\section*{Time to hydrogenate a polysilicon channel from its two ends}

A plasma supplies hydrogen to the two ends of a transistor channel. The hydrogen diffuses inward and passivates traps by binding to them. We derive the plasma time needed to fill the traps along the whole channel. At each question marked \textbf{Predict}, write down your answer before reading on.

\subsection*{Premises and conventions}

The channel occupies $0\le x\le L$. The concentration of mobile hydrogen is $C(x,t)$, and its flux $J$ is counted positive toward increasing $x$.

\begin{enumerate}
\item The channel has a uniform cross-section, and hydrogen crosses its boundary at the two ends alone. All quantities depend on $x$ and $t$ alone.
\item The traps, including those at grain boundaries, are represented by a uniform volume density $N_T$. At $t=0$ they are empty and the channel contains no mobile hydrogen.
\item Mobile hydrogen is one neutral species obeying Fick's law, $J=-D\,\partial C/\partial x$. The constant $D$ is its diffusivity in material whose traps are already filled.
\item Each trap is immobile, binds one hydrogen atom and does not release it. There is no other sink or source of mobile hydrogen inside the channel.
\item Capture is instantaneous, so mobile hydrogen and empty traps do not coexist at any point.
\item From $t=0$ onward the plasma holds $C=C_s$ at both ends, with $C_s$ constant.
\end{enumerate}

We define the dimensionless ratio
\begin{equation}
\varepsilon=\frac{C_s}{N_T}.
\label{eq:eps}
\end{equation}
The case of interest is $\varepsilon\ll1$. Steps 1, 2, 4 and 5 hold for any positive $\varepsilon$.

\subsection*{Step 1. Divide the channel into regions}

\textbf{Predict.} Shortly after the plasma starts, are the traps partly filled everywhere, or completely filled in some places and empty in others?

\medskip\noindent\textbf{Answer.} By premise 5, the traps are full wherever $C>0$, and an atom cannot pass through a region of empty traps. A fully passivated layer therefore grows from each end and terminates at a sharp front. The premises are symmetric about $x=L/2$, so if the left front is at $s(t)$, the right one is at $L-s(t)$.

Between the fronts the traps are empty, $C=0$, and no hydrogen flows. Neither front influences the other until they meet, and it suffices to follow the left one.

Behind that front no empty traps remain to capture hydrogen. Conservation of atoms then reads $\partial C/\partial t=-\partial J/\partial x$, and Fick's law turns it into
\begin{equation}
\frac{\partial C}{\partial t}=D\,\frac{\partial^2 C}{\partial x^2},
\qquad 0<x<s(t).
\label{eq:diff}
\end{equation}
A jump in $C$ at the front would give an infinite flux, so $C$ joins continuously to its value of zero ahead of the front. With premises 2 and 6, the conditions are
\begin{equation}
C(0,t)=C_s,\qquad C(s(t),t)=0,\qquad s(0)=0.
\label{eq:bc}
\end{equation}

\subsection*{Step 2. Find the law that moves the front}

\textbf{Predict.} The position $s(t)$ is unknown, so one more equation is needed. How many atoms per unit area does it take to advance the front by $ds$, and what delivers them?

\medskip\noindent\textbf{Answer.} The newly swept layer holds $N_T\,ds$ trapped atoms per unit area. Its mobile content is of second order in $ds$, because $C$ vanishes at the front. In the time $dt$, diffusion delivers $J(s,t)\,dt$ atoms per unit area. Equating supply and capture gives
\begin{equation}
N_T\,\frac{ds}{dt}=-D\left.\frac{\partial C}{\partial x}\right|_{x=s}.
\label{eq:front}
\end{equation}
The concentration falls toward the front, so the right side is positive and the front advances. Equations \eqref{eq:diff} to \eqref{eq:front} form a one-phase Stefan problem, a diffusion problem whose boundary moves in response to the flux reaching it.

\subsection*{Step 3. Solve for a slow front}

\textbf{Predict.} When $N_T\gg C_s$, much hydrogen must be delivered for a small advance. If the profile has time to settle at each position of the front, what is its shape, and what power of $t$ does $s$ follow?

\medskip\noindent\textbf{Answer.} We provisionally drop the time derivative in Eq.~\eqref{eq:diff}; Step 5 will bound the resulting error. Then $\partial^2C/\partial x^2=0$, and the conditions \eqref{eq:bc} select the straight line
\begin{equation}
C=C_s\left(1-\frac{x}{s}\right),\qquad J=\frac{DC_s}{s}.
\label{eq:line}
\end{equation}
Inserting this flux into Eq.~\eqref{eq:front} and multiplying by $s$ gives
\begin{equation}
N_T\,s\,\frac{ds}{dt}=DC_s.
\label{eq:ode}
\end{equation}
The left side is the time derivative of $N_Ts^2/2$. Integration from $s(0)=0$ yields
\begin{equation}
s^2=\frac{2DC_s}{N_T}\,t.
\label{eq:parabolic}
\end{equation}
The front advances as $\sqrt{t}$, slowing down because its supply must cross an ever thicker passivated layer.

\medskip\noindent\textbf{Predict.} What value of $s$ marks the end of the process, and what numerical factor does it put into the time?

\medskip\noindent\textbf{Answer.} The fronts meet when $s=L-s$, that is, at $s=L/2$. Setting $s^2=L^2/4$ in Eq.~\eqref{eq:parabolic} gives the slow-front estimate of the meeting time,
\begin{equation}
t_0=\frac{N_TL^2}{8DC_s}.
\label{eq:t0}
\end{equation}

\subsection*{Step 4. Restore the time derivative}

\textbf{Predict.} Does the proportionality to $L^2$ survive when the full diffusion equation is kept? Look for a fixed length in Eqs.~\eqref{eq:diff} to \eqref{eq:front}.

\medskip\noindent\textbf{Answer.} These equations contain no fixed length: they are unchanged when $x$ and $s$ are multiplied by a factor and $t$ by its square. We therefore seek a solution with the same invariance,
\begin{equation}
C=C_s f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}},\qquad s=2\lambda\sqrt{Dt},
\label{eq:ansatz}
\end{equation}
where $\lambda$ is a positive constant. With a prime denoting $d/d\eta$, the chain rule gives $\partial C/\partial t=-C_s\eta f'/(2t)$ and $D\,\partial^2C/\partial x^2=C_sf''/(4t)$. Equation \eqref{eq:diff} becomes
\begin{equation}
f''=-2\eta f'.
\label{eq:f}
\end{equation}
One integration shows that $f'$ is proportional to $e^{-\eta^2}$. A second, with $f(0)=1$ and $f(\lambda)=0$ from Eq.~\eqref{eq:bc}, gives
\begin{equation}
f(\eta)=1-\frac{\mathrm{erf}\,\eta}{\mathrm{erf}\,\lambda},
\qquad
\mathrm{erf}\,\eta=\frac{2}{\sqrt{\pi}}\int_0^\eta e^{-u^2}\,du.
\label{eq:profile}
\end{equation}
We evaluate both sides of the front condition \eqref{eq:front} with this profile:
\begin{equation}
N_T\,\lambda\sqrt{\frac{D}{t}}
=C_s\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\lambda^2}}{\mathrm{erf}\,\lambda}.
\end{equation}
The time cancels, so the condition is met at every $t>0$ provided that
\begin{equation}
\sqrt{\pi}\,\lambda\,e^{\lambda^2}\,\mathrm{erf}\,\lambda=\varepsilon.
\label{eq:lambda}
\end{equation}
The left side rises monotonically from zero to infinity, so there is one positive root for each $\varepsilon$. Setting $s=L/2$ in Eq.~\eqref{eq:ansatz} gives the meeting time of the full problem,
\begin{equation}
t_*=\frac{L^2}{16\lambda^2D}.
\label{eq:tstar}
\end{equation}
Since $\lambda$ is fixed by $\varepsilon$ and does not involve $L$, the square law survives. For $\varepsilon\to0$ the root tends to zero and $\mathrm{erf}\,\lambda\simeq2\lambda/\sqrt{\pi}$. Equation \eqref{eq:lambda} then reduces to $2\lambda^2\simeq\varepsilon$, and Eq.~\eqref{eq:tstar} reduces to Eq.~\eqref{eq:t0}.

\subsection*{Step 5. Bound the error of the simple formula}

\textbf{Predict.} Is $t_*$ longer or shorter than $t_0$? Consider which atoms Step 3 left out of the count.

\medskip\noindent\textbf{Answer.} It is longer. In Step 3 the flux was the same at the entrance and at the front, so none of it was spent on building up the mobile population. To measure this effect, define the first moment of that population,
\begin{equation}
M(t)=\int_0^{s(t)}x\,C(x,t)\,dx.
\end{equation}
On differentiating, the moving upper limit contributes nothing because $C(s,t)=0$. Using Eq.~\eqref{eq:diff} and integrating by parts,
\begin{equation}
\frac{dM}{dt}
=D\int_0^s x\,\frac{\partial^2C}{\partial x^2}\,dx
=D\left[x\,\frac{\partial C}{\partial x}-C\right]_0^s
=-N_T\,s\,\frac{ds}{dt}+DC_s.
\end{equation}
The last equality uses Eqs.~\eqref{eq:bc} and \eqref{eq:front}. Both $M$ and $s$ vanish at $t=0$, so integration in time gives
\begin{equation}
DC_s\,t=\frac{1}{2}N_Ts^2+M.
\label{eq:moment}
\end{equation}
This is Eq.~\eqref{eq:parabolic} with the missing term restored.

Behind the front $C>0$, so $M>0$. Also $f'<0$, so Eq.~\eqref{eq:f} gives $f''>0$ for $\eta>0$. The profile is thus convex and lies below the straight line \eqref{eq:line} that joins its end points. Hence
\begin{equation}
0<M<\int_0^s x\,C_s\left(1-\frac{x}{s}\right)dx=\frac{C_ss^2}{6}.
\end{equation}
Now put $s=L/2$ in Eq.~\eqref{eq:moment} and divide by $DC_s$. The first term on the right becomes $t_0$, and the second lies between zero and $L^2/(24D)=\varepsilon t_0/3$. Therefore
\begin{equation}
t_0<t_*<t_0\left(1+\frac{\varepsilon}{3}\right).
\label{eq:bound}
\end{equation}

\subsection*{Result}

Under premises 1 to 6, and for $N_T\gg C_s$, the passivation fronts meet after the plasma time
\begin{equation}
\boxed{\,t_*\simeq\frac{N_TL^2}{8DC_s}\,}
\label{eq:result}
\end{equation}
and the full meeting time exceeds this expression by a fraction smaller than $C_s/(3N_T)$. One factor of $L$ counts the traps to be filled per unit area. The other arises because the flux, at a given fractional depth $s/L$ of the front, is proportional to $1/L$.

The ratio $\varepsilon=C_s/N_T$ alone fixes $t_*/t_0=\varepsilon/(2\lambda^2)$, which is plotted against it, for any $L$ and $D$, between the two bounds of Eq.~\eqref{eq:bound}. For $\varepsilon\ll1$ the full solution nearly coincides with the upper bound $1+\varepsilon/3$, and both approach the slow-front estimate. At $\varepsilon=1$ the meeting time already exceeds $t_0$ by 30 percent, and at larger $\varepsilon$ the simple formula fails while the upper bound still holds but becomes loose.

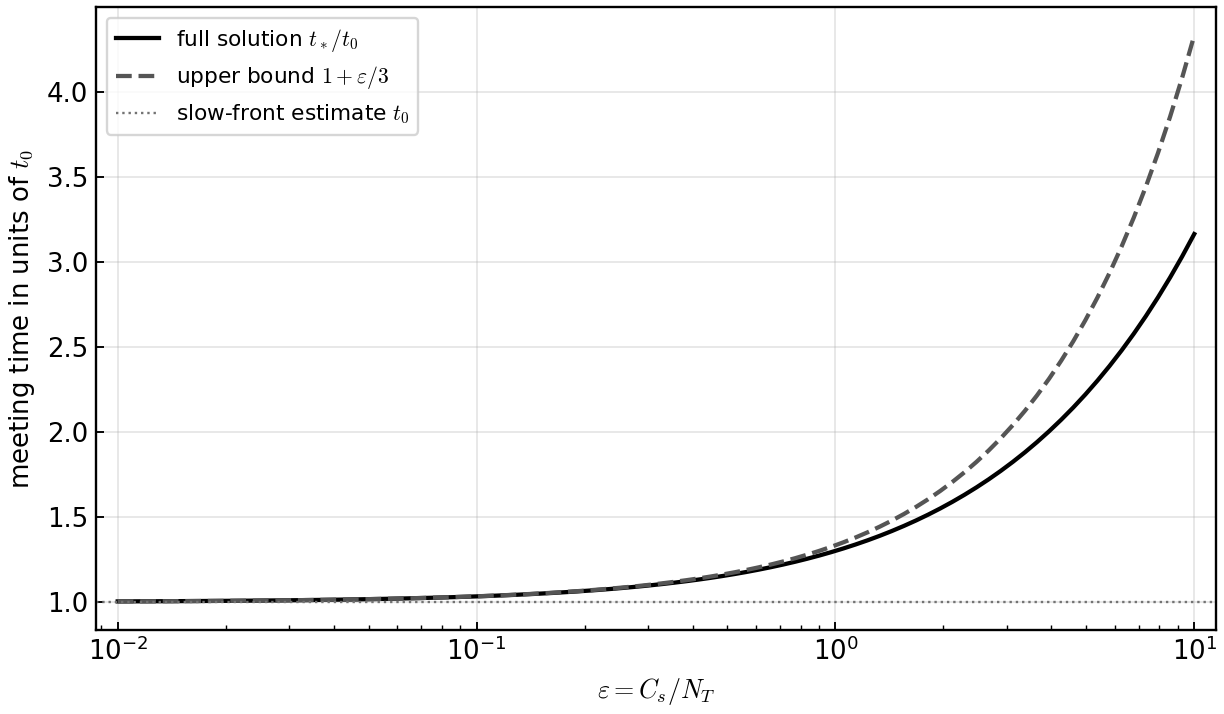

\medskip\noindent\textbf{Predict.} What part of the plasma time has elapsed when half of the traps are filled?

\medskip\noindent\textbf{Answer.} The filled fraction is $2s/L$. Equations \eqref{eq:ansatz} and \eqref{eq:tstar} give
\begin{equation}
\frac{2s}{L}=\sqrt{\frac{t}{t_*}},\qquad 0\le t\le t_*.
\label{eq:fraction}
\end{equation}
Half of the traps are filled at $t_*/4$. The central half of the channel takes the remaining three quarters of the time.

\subsection*{Numerical illustration}

Take a laser-crystallised channel with trap density $N_T=1.0 \times 10^{18}\,\mathrm{cm^{-3}}$ and length $L=5\,\mu\mathrm{m}$. As parameters of the model, assume a diffusivity $D=1.0 \times 10^{-9}\,\mathrm{cm^2\,s^{-1}}$ and an end concentration $C_s=1.0 \times 10^{16}\,\mathrm{cm^{-3}}$. The times below rest on these assumed values and belong to the model.

\medskip\noindent\textbf{Predict.} Here $\varepsilon=0.010$, and the diffusion time over half the channel is $(L/2)^2/D=62.5\,\mathrm{s}$. How long does passivation take, and how long would it take in a channel of twice the length?

\medskip\noindent\textbf{Answer.} By Eq.~\eqref{eq:t0}, $t_0$ is the diffusion time multiplied by $1/(2\varepsilon)=50$, so
\begin{equation}
t_0=3125\,\mathrm{s}.
\end{equation}
Solving Eq.~\eqref{eq:lambda} numerically gives $\lambda=0.070593$, and Eq.~\eqref{eq:tstar} then gives
\begin{equation}
t_*=3135\,\mathrm{s}.
\end{equation}
The excess over $t_0$ is $0.3329$ percent, below the bound of $0.3333$ percent set by Eq.~\eqref{eq:bound}. Half of the traps are already filled after $784\,\mathrm{s}$. Doubling the length to $10\,\mu\mathrm{m}$ leaves $\lambda$ unchanged and multiplies the required plasma time by four, to $12542\,\mathrm{s}$.